# Lorentz factor of a tetragonal lattice from two permittivities

## Model and statement

Identical, non-polar, isotropically polarisable points occupy a simple tetragonal lattice with edges $a,a,c$. The number density is $N=1/(a^2c)$ and the axial ratio is $s=c/a$. SI units are used. Each point carries the dipole $p=\alpha E_\text{loc}$, the polarisation is $P=Np$, and the fields are static and uniform. Along a principal axis $i$, with $\chi_i=\varepsilon_i-1$,

$$E_{\text{loc},i}=E_i+L_i\frac{P_i}{\varepsilon_0},\qquad \frac{\chi_i}{1+L_i\chi_i}=\frac{N\alpha}{\varepsilon_0},\qquad 2L_x+L_z=1. \tag{1}$$

Summation over lattice planes normal to $z$ gives

$$L_z(s)=1-Ks+\sum_{(h,k)\neq(0,0)}\frac{y}{e^{y}-1},\qquad y=2\pi s\sqrt{h^2+k^2}, \tag{2}$$

where $h,k$ are integers and

$$K=\frac1{4\pi}\sum_{(m,n)\ne(0,0)}\frac1{(m^2+n^2)^{3/2}}=\frac{\zeta(3/2)\,\beta(3/2)}{\pi},\qquad \beta(3/2)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{x^2\,dx}{\cosh x^2}.$$

Numerically, $K$ = 0.7189. Two permittivities determine the Lorentz factor without knowledge of $N$ or $\alpha$:

$$L_z=\frac13+\frac23\left(\frac1{\chi_x}-\frac1{\chi_z}\right),\qquad \alpha=\frac{3\varepsilon_0}{N D},\qquad D=1+\frac1{\chi_z}+\frac2{\chi_x}. \tag{3}$$

## Problem

A model epitaxial dielectric film has its tetragonal axis $z$ along the film normal. An unstrained simple cubic crystal of the same model material serves as reference. The data below are made for this exercise and rounded as measured data are. Their errors are taken as independent, and the stated standard uncertainties include rounding.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| Film, in-plane permittivity $\varepsilon_x$ | 4.13 | 0.01 |
| Film, normal permittivity $\varepsilon_z$ | 3.65 | 0.01 |
| Film, number density $N$ | 1.55 × 10²² cm⁻³ | 10²⁰ cm⁻³ |
| Reference, permittivity $\varepsilon_c$ | 4.07 | 0.01 |
| Reference, number density $N_c$ | 1.58 × 10²² cm⁻³ | 10²⁰ cm⁻³ |

Find the film's axial ratio, lattice edges and polarisability. Check the polarisability against the cubic reference.

## Answer

The polarisability is stated as the volume $\alpha'=\alpha/(4\pi\varepsilon_0)$.

| Inferred quantity | Value | Standard uncertainty |
|---|---|---|
| $L_z$ | 0.2948 | 0.0012 |
| $s=c/a$ | 1.0394 | 0.0012 |
| $a$ | 3.959 Å | 0.009 Å |
| $c$ | 4.115 Å | 0.009 Å |
| $\alpha'$, film | 7.64 Å³ | 0.05 Å³ |
| $\alpha'$, cubic reference | 7.64 Å³ | 0.05 Å³ |

The two polarisabilities differ by less than the standard uncertainty of their difference. The data are therefore consistent with one $\alpha$ for both crystals. The axial ratio exceeds 1 by 32 of its standard uncertainties.

## Solution

The first formula of (3) gives $L_z$ from $\varepsilon_x$ and $\varepsilon_z$. Equation (2), summed over $|h|,|k|\le5$, is then solved for $s$.

The solution is unique. For $y>0$,

$$\frac{d}{dy}\frac{y}{e^y-1}=\frac{e^y-1-ye^y}{(e^y-1)^2}<0,$$

because $e^{-y}>1-y$. Every $s$-dependent term of (2) thus decreases with $s$, and so does $L_z$.

The falling curve meets the horizontal line only once, at the film's axial ratio $s$ = 1.0394. The curve is $L_z(s)$ from (2), and the line is the value $L_z$ = 0.2948 that (3) gives for $\varepsilon_x$ = 4.13 and $\varepsilon_z$ = 3.65.

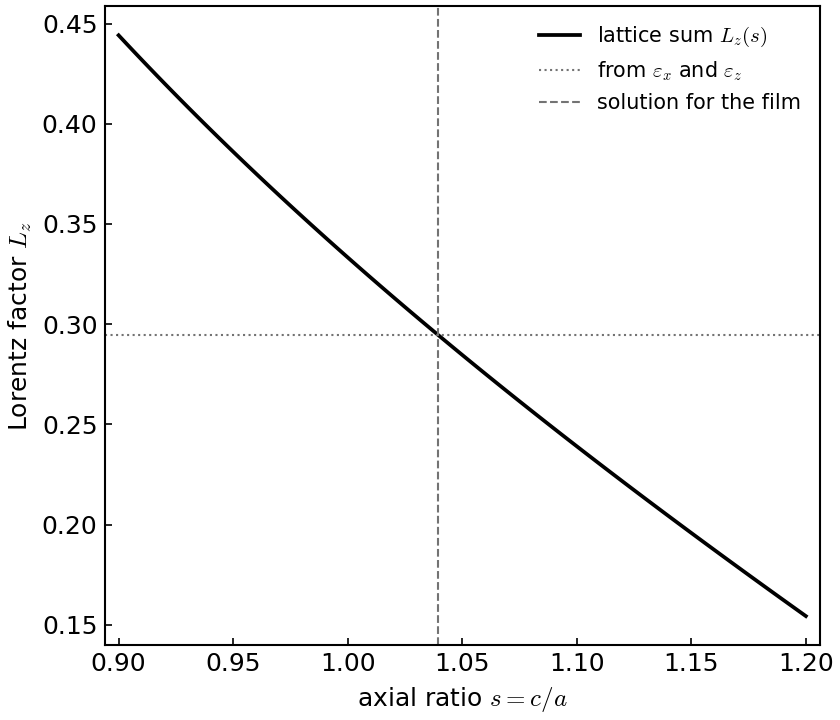

The edges follow from $N=1/(sa^3)$:

$$a=(Ns)^{-1/3},\qquad c=sa=(s^2/N)^{1/3}.$$

The second formula of (3) gives $\alpha$ for the film. For the reference $L=1/3$, and (1) becomes the Clausius–Mossotti relation, with $\chi_c=\varepsilon_c-1$:

$$\alpha=\frac{3\varepsilon_0}{N_c}\,\frac{\chi_c}{\chi_c+3}.$$

## Propagation of errors

To first order, (3) gives

$$\delta L_z=\frac23\left(\frac{\delta\varepsilon_z}{\chi_z^2}-\frac{\delta\varepsilon_x}{\chi_x^2}\right),\qquad \delta s=\frac{\delta L_z}{L_z'(s)}.$$

With the common standard uncertainty $\sigma_\varepsilon$ and independent errors,

$$\sigma_L=\frac23\,\sigma_\varepsilon\sqrt{\chi_x^{-4}+\chi_z^{-4}},\qquad \sigma_s=\frac{\sigma_L}{|L_z'(s)|}.$$

At the solution, $L_z'(s)$ = −0.953. The density does not enter $s$, so the errors of $s$ and $N$ are independent. Differentiating the logarithms of $a$ and $c$ yields

$$\frac{\sigma_a}{a}=\frac13\sqrt{\left(\frac{\sigma_N}{N}\right)^2+\left(\frac{\sigma_s}{s}\right)^2},\qquad
\frac{\sigma_c}{c}=\frac13\sqrt{\left(\frac{\sigma_N}{N}\right)^2+4\left(\frac{\sigma_s}{s}\right)^2}.$$

For the film polarisability,

$$\frac{\delta\alpha}{\alpha}=-\frac{\delta N}{N}+\frac1D\left(\frac{\delta\varepsilon_z}{\chi_z^2}+\frac{2\,\delta\varepsilon_x}{\chi_x^2}\right),$$

$$\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\left(\frac{\sigma_N}{N}\right)^2+\frac{\sigma_\varepsilon^2}{D^2}\left(\chi_z^{-4}+4\chi_x^{-4}\right).$$

The density contributes 0.65 % and the permittivities contribute 0.12 %, combined in quadrature. For the reference,

$$\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\left(\frac{\sigma_N}{N_c}\right)^2+\left(\frac{3\sigma_\varepsilon}{\chi_c(\chi_c+3)}\right)^2.$$

## Proofs

**Plane sum.** Take a slab normal to $z$, with equal dipoles $p$ along $z$, in an external field $E_0$. Its macroscopic field is $E=E_0-P/\varepsilon_0$. At a site far from both faces,

$$E_\text{loc}=E_0+E_\text{dip}=E+\frac{P}{\varepsilon_0}+E_\text{dip},\qquad L_z=1+\frac{\varepsilon_0E_\text{dip}}{P},$$

where $E_\text{dip}$ is the field of all other dipoles.

Dipoles in the site's own plane, at distances $R$, contribute

$$-\frac{p}{4\pi\varepsilon_0}\sum_{R\ne0}\frac1{R^3}=-\frac{Kp}{\varepsilon_0a^3}.$$

Since $P=p/(a^2c)$, this adds $-Kc/a=-Ks$ to $L_z$.

A dipole in a plane at height difference $z\ne0$ and lateral distance $\rho$ gives the normal field

$$f(\rho)=\frac{p}{4\pi\varepsilon_0}\frac{2z^2-\rho^2}{(\rho^2+z^2)^{5/2}}
=\frac{p}{4\pi\varepsilon_0}\int_0^\infty G^2e^{-G|z|}J_0(G\rho)\,dG.$$

Its two-dimensional Fourier transform is therefore $\hat f(G)=pGe^{-G|z|}/(2\varepsilon_0)$. Poisson summation turns the plane's field into $a^{-2}\sum_G\hat f(G)$, where $G=2\pi\sqrt{h^2+k^2}/a$ and the term $G=0$ vanishes. The planes at $z=\pm nc$ together add

$$\sum_{n\ge1}\sum_{G\ne0}Gc\,e^{-nGc}=\sum_{G\neq0}\frac{Gc}{e^{Gc}-1}$$

to $L_z$. With $y=Gc$ this proves (2).

**The constant.** Jacobi's two-square theorem gives $\sum_{(m,n)\ne(0,0)}(m^2+n^2)^{-3/2}=4\zeta(3/2)\beta(3/2)$, where $\beta(t)=\sum_{j\ge0}(-1)^j(2j+1)^{-t}$. The integral for $\beta(3/2)$ follows from $\Gamma(t)\beta(t)=\int_0^\infty u^{t-1}/(2\cosh u)\,du$ with $u=x^2$.

**Trace.** The field tensor of each dipole is proportional to $\nabla\nabla(1/r)$, whose trace vanishes for $r\ne0$. The slab's depolarisation tensor, $\mathrm{diag}(0,0,1)$, has trace 1. Hence $L_x+L_y+L_z=1$, and fourfold symmetry gives $L_x=L_y$.

**Cubic check.** Distant dipoles act as a continuum and contribute equally to $E_\text{loc}$ and $E$, so $L$ is independent of sample shape. At $c=a$ the three axes are equivalent, and the trace requires $L_z=1/3$. Equation (2) gives 0.333333 there.

**Inversion.** Inserting $P_i=\varepsilon_0\chi_iE_i$ and $P_i=N\alpha E_{\text{loc},i}$ into the first relation of (1) gives the second, which can be written

$$\frac1{\chi_i}+L_i=\frac{\varepsilon_0}{N\alpha}.$$

Subtracting the $x$ and $z$ equations and using $L_x=(1-L_z)/2$ gives $L_z$ in (3). Adding the equations for all three axes and using the trace gives $\alpha$.